**Problem.** In a model antiferromagnet without damping, the Néel vector starts 10 mrad from its easy axis. Let $n$ be its tilt and $m$ the small canting of the two sublattices, perpendicular to that tilt. For small angles

$$\dot m=\omega_A n,\qquad \dot n=-\Omega m,\qquad \omega_0^2=\omega_A\Omega .$$

Anisotropy sets the slow rate $\omega_A$, and exchange dominates the fast rate $\Omega$. A program advances $m$ and $n$ in steps of length $h$, either both from old values or in turn, with the new $m$ used to update $n$.

(a) How does the false growth depend on $h$ and time?
(b) Where does it come from?
(c) Which $h$ keeps it to 1% over 16 ps?
(d) What does updating in turn change?

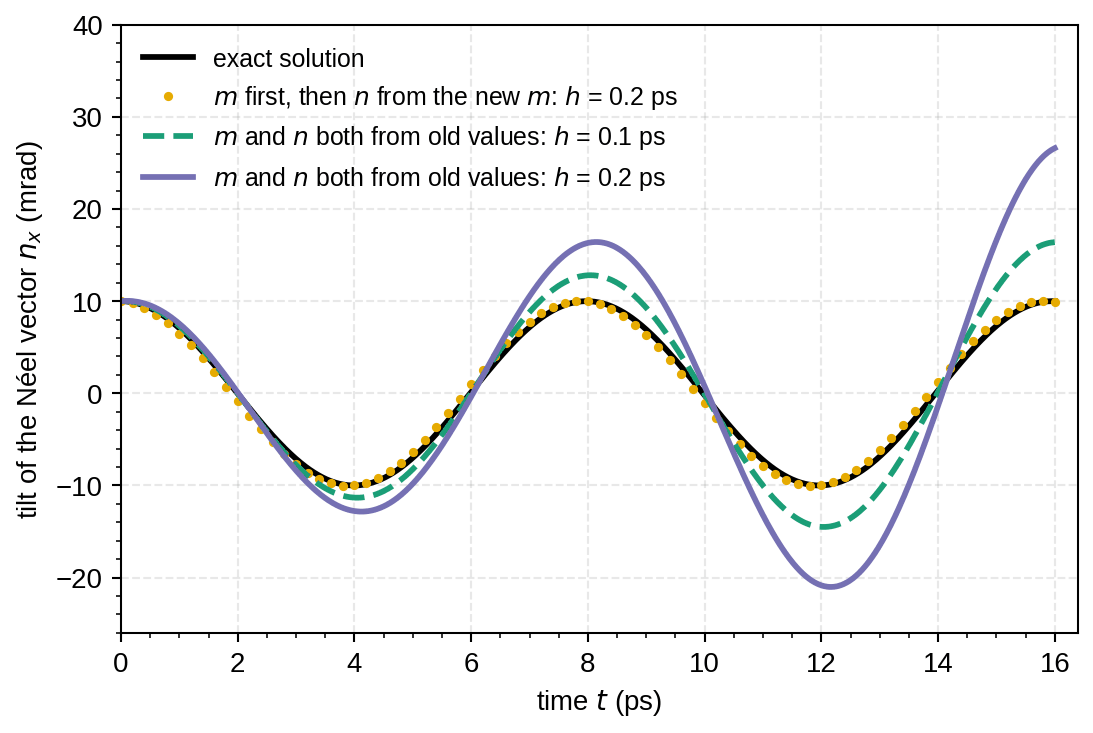

**Solution.**

(a) Lay a ruler horizontally through the solid violet crest near 8 ps and follow it to the right until it meets a dashed teal crest. Compare the two times, then the two step lengths. The pair suggests that growth depends on the product $ht$, so try

$$\text{amplitude}=10\ \text{mrad}\times e^{c\,h\,t}.$$

The violet crest stands at about 16.5 mrad, so $c\approx\ln(1.65)/(0.2\times8)\approx0.31\ \text{ps}^{-2}$.

(b) Updating both from old values gives

$$m'=m+h\omega_A n,\qquad n'=n-h\Omega m .$$

Insert these into $\omega_A n^2+\Omega m^2$, which is proportional to the energy. The cross terms cancel, and what remains is the old value times $1+h^2\omega_0^2$. Every step therefore adds energy, whatever the phase of the swing. The amplitude grows by the square root of this factor, about $1+h^2\omega_0^2/2$ per step. Over $t/h$ steps this becomes $e^{h\omega_0^2t/2}$, so $c=\omega_0^2/2$.

The black curve tests this independently. Its period is about 8 ps, so $\omega_0\approx0.785\ \text{ps}^{-1}$ and $c\approx0.31\ \text{ps}^{-2}$, as found from the violet crest.

(c) Set $c\,h\,t=0.01$:

$$h\approx\frac{0.01}{0.31\times16}\ \text{ps}\approx0.002\ \text{ps}.$$

That means about 8000 steps, against 80 for the violet curve.

(d) The yellow points use the same $h$ as the violet curve, yet their crests keep their height. Updating in turn exactly conserves a slightly different quantity,

$$\omega_A n^2+\Omega m^2+h\omega_0^2\,mn ,$$

which confines $(m,n)$ to an ellipse as long as $h\omega_0<2$. The energy wobbles but cannot build up.

The remaining error is in timing. Look at the steep flanks and note on which side of the black line the points fall. The new $m$, which belongs to the end of the step, is applied over the whole step, so $n$ runs ahead by about $h/2=0.1$ ps. Here, then, $h$ mainly sets a time shift; in the other scheme it sets a growth rate.